Dear colleague,

For the odd polyenyl ions, from allyl to nonatetraenyl, the free-electron model gives both the position and the strength of the first $\pi$ band in closed form. With bond alternation included, Kuhn's gap for $N$ $\pi$ electrons in a box of length $L$ is
\begin{equation}
\Delta E=\frac{h^2(N+1)}{8mL^2}+V_0\left(1-\frac1N\right),
\label{gap}
\end{equation}
and for the straight box with $V_0=0$ the oscillator strength is
\begin{equation}
f=\frac{128\,n^2(n+1)^2}{3\pi^2(2n+1)^3},\qquad n=\frac N2 .
\label{f}
\end{equation}
Below I derive both formulas twice, once from standing waves and integrals, and once from running waves and the walls. Then I list what each route assumes and apply the result to your ions.

\section*{The model and its conventions}

The nuclei are fixed. The $\pi$ electrons, of mass $m$, are independent and move along a straight line $0<x<L$ between impenetrable walls. $N$ is even, and the ground state fills the lowest $n=N/2$ orbitals with two electrons each. The first transition takes one electron from orbital $n$ to orbital $n+1$.

The oscillator strength is the average over molecular orientations. The spin-singlet excited state is the symmetric combination of the two possible spin-conserving promotions, so its transition moment is $\sqrt2$ times the one-electron moment. Hence
\begin{equation}
f=\frac{4m\Delta E}{3\hbar^2}|x_{n,n+1}|^2,\qquad
x_{n,n+1}=\int_0^L\psi_n\,x\,\psi_{n+1}\,dx .
\label{fdef}
\end{equation}
For light polarised along the chain the factor $1/3$ is absent and the strength is $3f$.

Bond alternation is defined for a neutral polyene with $N$ carbon atoms, $N$ $\pi$ electrons and $N-1$ bonds of equal projected length $\ell$. The box reaches half a bond beyond each end atom, so that $L=N\ell$ and the bond centres lie at $x=\ell,2\ell,\dots,(N-1)\ell$. Between the end atoms the potential is
\begin{equation}
V(x)=V_0\cos\frac{\pi x}{\ell},\qquad \frac{\ell}{2}\le x\le L-\frac{\ell}{2},
\label{V}
\end{equation}
and in the two end pieces it is zero. With $V_0>0$ it is lowest at the first, third, \dots\ bond, which are the double bonds. The parameter $V_0$ is the amplitude, half the difference between the highest and lowest values.

Kuhn's gap adds two energies. The first is the gap of the empty box. The second is the splitting that $V$ produces between two waves of the common wave number
\begin{equation}
q=\frac{\pi}{2\ell}=\frac{n\pi}{L},
\label{q}
\end{equation}
whose densities repeat with the period of the potential. This addition is a postulate of the model. The lower of the two waves coincides with box orbital $n$. The upper one does not vanish at the walls, so it stands in for orbital $n+1$ in the alternation term and is not itself a box orbital. Equation~\eqref{gap} is therefore an interpolation between an empty box and a long alternating chain, and not the difference of two eigenvalues of one Hamiltonian.

\section*{First derivation: standing waves and integrals}

\textbf{The empty box.} Between the walls the Schr\"odinger equation is $-(\hbar^2/2m)\psi''=E\psi$. The solution that vanishes at $x=0$ is proportional to $\sin kx$. Its vanishing at $x=L$ requires $kL=n\pi$ with a positive integer $n$. Normalisation gives
\begin{equation}
\psi_n=\sqrt{\frac2L}\,\sin\frac{n\pi x}{L},\qquad E_n=\frac{h^2n^2}{8mL^2}.
\label{box}
\end{equation}
Since $(n+1)^2-n^2=2n+1=N+1$, the gap between the highest filled and the lowest empty orbital is
\begin{equation}
E_{n+1}-E_n=\frac{h^2(N+1)}{8mL^2}.
\label{kin}
\end{equation}

\textbf{The alternation term.} The two standing waves with wave number $q$ are
\begin{equation}
\chi_d=\sqrt{\frac2L}\,\sin\frac{\pi x}{2\ell},\qquad
\chi_s=\sqrt{\frac2L}\,\cos\frac{\pi x}{2\ell}.
\end{equation}
Their densities are
\begin{equation}
\chi_d^2=\frac1L\left(1-\cos\frac{\pi x}{\ell}\right),\qquad
\chi_s^2=\frac1L\left(1+\cos\frac{\pi x}{\ell}\right).
\end{equation}
The first peaks on the double bonds, the second on the single bonds. Both are normalised over $L=N\ell$, because $N$ is even and the cosine then completes $N/2$ full periods.

The product $\chi_d\chi_s$ equals $(1/L)\sin(\pi x/\ell)$. Its integral with $V$ contains $\sin(\pi x/\ell)\cos(\pi x/\ell)=\tfrac12\sin(2\pi x/\ell)$, which completes $N-1$ full periods between the end atoms and integrates to zero. The potential therefore does not mix the two waves, and their splitting is the difference of their mean potential energies:
\begin{align}
\Delta_V&=\int_{\ell/2}^{L-\ell/2}V\,(\chi_s^2-\chi_d^2)\,dx
=\frac{2V_0}{L}\int_{\ell/2}^{L-\ell/2}\cos^2\frac{\pi x}{\ell}\,dx\nonumber\\
&=\frac{2V_0}{N\ell}\,\frac{(N-1)\ell}{2}=V_0\left(1-\frac1N\right).
\label{alt}
\end{align}
The factor $1-1/N$ is the fraction of the box that lies between the end atoms. Adding \eqref{kin} and \eqref{alt} gives \eqref{gap}.

\textbf{The oscillator strength.} For the empty box, the product of two sines becomes a difference of cosines:
\begin{equation}
x_{n,n+1}=\frac1L\int_0^L x\left[\cos\frac{\pi x}{L}-\cos\frac{(2n+1)\pi x}{L}\right]dx .
\end{equation}
For odd $p$, integration by parts gives
\begin{equation}
\int_0^L x\cos\frac{p\pi x}{L}\,dx=-\frac{2L^2}{p^2\pi^2}.
\end{equation}
With $p=1$ and $p=2n+1$ this leads to
\begin{equation}
x_{n,n+1}=-\frac{2L}{\pi^2}\left[1-\frac{1}{(2n+1)^2}\right]
=-\frac{8L}{\pi^2}\,\frac{n(n+1)}{(2n+1)^2}.
\label{dip}
\end{equation}
The gap \eqref{kin} can be written $\pi^2\hbar^2(2n+1)/(2mL^2)$. Inserting it and \eqref{dip} into \eqref{fdef} gives
\begin{equation}
f=\frac{2\pi^2(2n+1)}{3L^2}\,\frac{64L^2n^2(n+1)^2}{\pi^4(2n+1)^4}
=\frac{128\,n^2(n+1)^2}{3\pi^2(2n+1)^3},
\end{equation}
which is \eqref{f}. The length has cancelled.

\section*{Second derivation: running waves and the walls}

\textbf{The empty box.} Let a wave $e^{ikx}$ run to the right with momentum $\hbar k$ and kinetic energy $\hbar^2k^2/2m$. At an impenetrable wall the incident and reflected waves must cancel, so each reflection multiplies the amplitude by $-1$. After one round trip the wave has crossed the box twice and has been reflected twice. It reproduces itself if
\begin{equation}
(-1)^2e^{2ikL}=1,\qquad k_n=\frac{n\pi}{L},\qquad n=1,2,\dots
\end{equation}
The value $n=0$ is excluded, since the two waves then cancel everywhere. The energies are $\hbar^2k_n^2/2m=h^2n^2/8mL^2$, and the gap is again $h^2(N+1)/8mL^2$.

\textbf{The alternation term.} Take the two opposite running waves $\varphi_\pm=e^{\pm iqx}/\sqrt L$ with $q$ from \eqref{q}. They are orthonormal over the box and have the same kinetic energy. Without any choice of standing waves, the potential \eqref{V} gives each of them the same mean energy,
\begin{equation}
d=\frac{V_0}{L}\int_{\ell/2}^{L-\ell/2}\cos\frac{\pi x}{\ell}\,dx=-\frac{2V_0}{\pi N},
\end{equation}
and scatters one into the other with the amplitude
\begin{equation}
w=\frac{V_0}{L}\int_{\ell/2}^{L-\ell/2}\cos\frac{\pi x}{\ell}\,e^{-i\pi x/\ell}\,dx
=\frac{V_0}{2}\left(1-\frac1N\right).
\end{equation}
The imaginary part of $w$ vanishes, because its integrand completes full periods. Measured from the common kinetic energy, the two levels follow from
\begin{equation}
\det\begin{pmatrix} d-\varepsilon & w\\ w & d-\varepsilon\end{pmatrix}=0,
\qquad \varepsilon=d\pm w .
\end{equation}
Their separation is $2w=V_0(1-1/N)$. The shift $d$ cancels, and the sum with the box gap is \eqref{gap}.

\textbf{The oscillator strength.} Here the transition moment comes from the slopes of the orbitals at the walls. Let $D=E_{n+1}-E_n$ for the empty box. The commutator $[x,H]=(\hbar^2/m)\,d/dx$, taken between two orbitals that vanish at the walls, gives
\begin{equation}
D\,x_{n,n+1}=\frac{\hbar^2}{m}\,P,\qquad P=\int_0^L\psi_n\psi_{n+1}'\,dx .
\label{step1}
\end{equation}
Now multiply $P$ by $D$ and replace each energy by the action of $H$ on its orbital. The integrand becomes a total derivative:
\begin{align}
D\,P&=-\frac{\hbar^2}{2m}\int_0^L\left(\psi_n\psi_{n+1}'''-\psi_n''\psi_{n+1}'\right)dx\nonumber\\
&=-\frac{\hbar^2}{2m}\Big[\psi_n\psi_{n+1}''-\psi_n'\psi_{n+1}'\Big]_0^L
=\frac{\hbar^2}{2m}\Big[\psi_n'\psi_{n+1}'\Big]_0^L .
\label{step2}
\end{align}
The slopes follow from the running waves. Each stationary state consists of two opposite waves of amplitude modulus $A$. Their cross terms integrate to zero, so $A^2L=1/2$. At a wall the two contributions to the slope add to the modulus $2k_nA=k_n\sqrt{2/L}$. Choose the slope positive at $x=0$. At $x=L$ it is then multiplied by $\cos k_nL=(-1)^n$. Since $n$ and $n+1$ have opposite parity, the product of slopes changes sign between the walls, and
\begin{equation}
\Big[\psi_n'\psi_{n+1}'\Big]_0^L=-\frac{4k_nk_{n+1}}{L}=-\frac{4\pi^2n(n+1)}{L^3}.
\end{equation}
Combining this with \eqref{step1} and \eqref{step2} yields
\begin{equation}
x_{n,n+1}=-\frac{2\pi^2\hbar^4\,n(n+1)}{m^2L^3D^2}.
\label{wall}
\end{equation}
Inserting \eqref{wall} into \eqref{fdef} with $\Delta E=D$ gives
\begin{equation}
f=\frac{16\pi^4\hbar^6\,n^2(n+1)^2}{3m^3L^6D^3}.
\end{equation}
With $D=\pi^2\hbar^2(2n+1)/(2mL^2)$ the factors of $\hbar$, $m$ and $L$ cancel, and the result is \eqref{f} again.

\section*{Long chains}

Since $4n(n+1)=(N+1)^2-1$, the oscillator strength can be written
\begin{equation}
f=\frac{8(N+1)}{3\pi^2}\left[1-\frac{1}{(N+1)^2}\right]^2 .
\label{flong}
\end{equation}
The bracket tends to one, so $f$ approaches $8(N+1)/(3\pi^2)$.

For the polyene, $L=N\ell$ and $a=h^2/(8m\ell^2)$ turn \eqref{gap} into
\begin{equation}
\Delta E=V_0+\frac{a-V_0}{N}+\frac{a}{N^2}.
\end{equation}
The gap tends to $V_0$ and the wavelength to $hc/V_0$. If $a>V_0$, the gap falls steadily towards this limit. Take a model polyene with an assumed bond length $\ell$ of 0.140 nm and an assumed amplitude $V_0$ of 2.0 eV. Then $a$ is 19.2 eV, the limiting wavelength is 620 nm, and the chain with ten electrons absorbs at 317 nm.

\section*{The odd polyenyl ions}

Let the ion have $M=3,5,7,9$ carbon atoms, from allyl through pentadienyl and heptatrienyl to nonatetraenyl. The cation has $N=M-1$ $\pi$ electrons and the anion $N=M+1$. The box again extends half a bond beyond each end atom, so $L=M\ell$.

Take the potential along the ion to be symmetric under reflection at the central atom, $x\to M\ell-x$. For odd $M$,
\begin{equation}
\cos\frac{\pi(M\ell-x)}{\ell}=-\cos\frac{\pi x}{\ell},
\end{equation}
so reflection exchanges the bonds that an alternating potential would make double and single. The symmetric ion therefore has $V_0=0$ in this model. Its wavelengths follow from \eqref{kin}:
\begin{equation}
\lambda_{+}=\lambda_0M,\qquad
\lambda_{-}=\lambda_0\frac{M^2}{M+2},\qquad
\lambda_0=\frac{8mc\,\ell^2}{h}.
\label{lam}
\end{equation}
In terms of the electron number, $\lambda_+=\lambda_0(N+1)$: the cation wavelengths grow linearly with $N$. Each added pair of carbon atoms shifts the band by $2\lambda_0$, which is 129 nm for the assumed $\ell$ above. For the anions the shift from $M$ to $M+2$ is
\begin{equation}
\lambda_0\left[2-\frac{8}{(M+2)(M+4)}\right],
\end{equation}
which rises towards the same value, so their growth becomes linear for long chains.

The plot below shows the wavelengths of both kinds of ion and of the neutral polyene against the number of carbon atoms, for $\ell$ = 0.140 nm and, in the polyene only, $V_0$ = 2.0 eV. The curves are guides between the allowed chains, which have an odd number of carbon atoms for the ions and an even number for the polyene. The ion wavelengths keep growing and pass the polyene's limit $hc/V_0$, while the polyene curve flattens and stays below it.

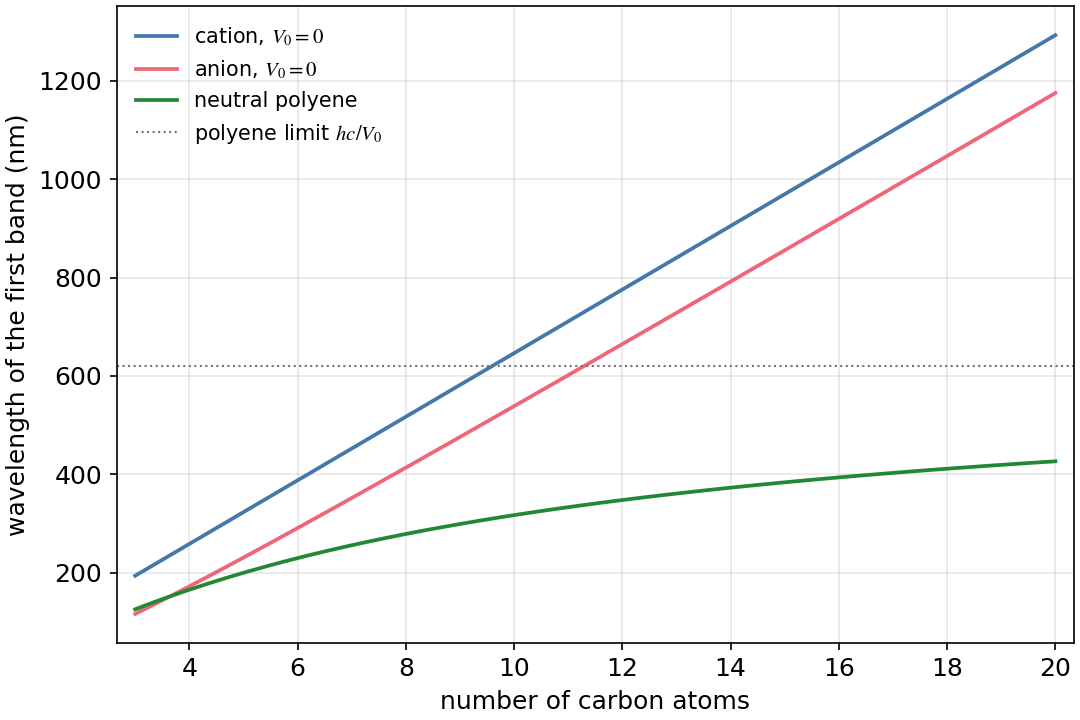

The table gives the model's values for the same $\ell$, with wavelengths in nm.

\begin{center}
\begin{tabular}{lcccccc}
ion & $N_+$ & $\lambda_+$ & $f_+$ & $N_-$ & $\lambda_-$ & $f_-$\\
\hline
allyl & 2 & 194 & 0.640 & 4 & 116 & 1.25\\
pentadienyl & 4 & 323 & 1.25 & 6 & 231 & 1.81\\
heptatrienyl & 6 & 452 & 1.81 & 8 & 352 & 2.37\\
nonatetraenyl & 8 & 582 & 2.37 & 10 & 476 & 2.92
\end{tabular}
\end{center}

At equal $M$ the anion absorbs at the shorter wavelength, because $\lambda_-/\lambda_+=M/(M+2)$. It also has the larger oscillator strength, because \eqref{flong} increases with $N$. An anion and the cation with two more carbon atoms have the same $N$ and hence the same $f$, although their boxes differ in length.

\section*{What each route assumes}

Both routes share the fixed nuclei, the independent electrons, the straight box with impenetrable walls, and the definition \eqref{fdef}. For the alternation term both also share the potential \eqref{V}, the length $L=N\ell$, the pair of waves with wave number $q$, and the postulate that its splitting is added to the box gap. Their agreement checks the algebra under these premises. It does not test the postulate.

The first route assumes a constant potential in the empty box, so that the orbitals are sines, and obtains the moment by integrating over their whole length. For the alternation term it starts from waves centred on double and single bonds. That choice is justified by the vanishing of their mixing integral.

The second route assumes the reflection amplitude $-1$ and free propagation between the walls. Its transition moment requires orbitals that vanish at both walls and a constant potential between them. A varying potential $U$ would add the integral of $\psi_nU'\psi_{n+1}$ to \eqref{step2}. For the alternation term it assumes the space of two opposite running waves, and the secular equation then determines their combinations.

With kind regards from the theory side